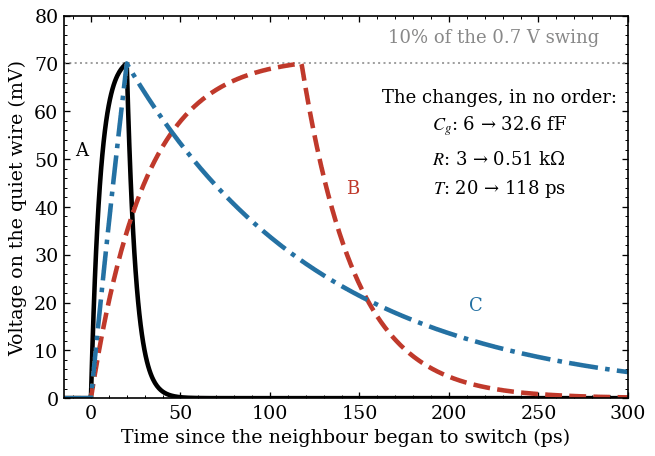

# Reading a crosstalk pulse: peak time, then tail

Each curve is a calculated pulse on a quiet wire, treated as one node held by a resistance $R$, while its neighbour ramps up over a time $T$. One change per curve cuts the peak from 204 to 70 mV. Which change made which curve?

## Two readings identify the change

**Peak time gives $T$.** The node charges until the ramp ends. B peaks near 118 ps, so its ramp was slowed. A and C still peak at 20 ps.

**The tail gives $\tau = RC$**, with $C$ the node's total capacitance. Find where each curve has fallen to $70/e \approx 26$ mV. A takes about 5 ps from its peak, C about 110 ps. The original $\tau$ was 30 ps, so A has the smaller $R$ and C the larger capacitance to ground, $C_g$.

## Then compare areas

The coupled charge must all leave through $R$, so the area is $R$ times that charge. $C_g$ and $T$ don't enter: B and C have equal areas, counting C's tail beyond 300 ps. A's is about one sixth of that. Added capacitance lowers the peak but prolongs the disturbance.

Don't size a driver from A alone: with 0.70 kΩ of resistance in each wire, its far-end peak is 107 mV.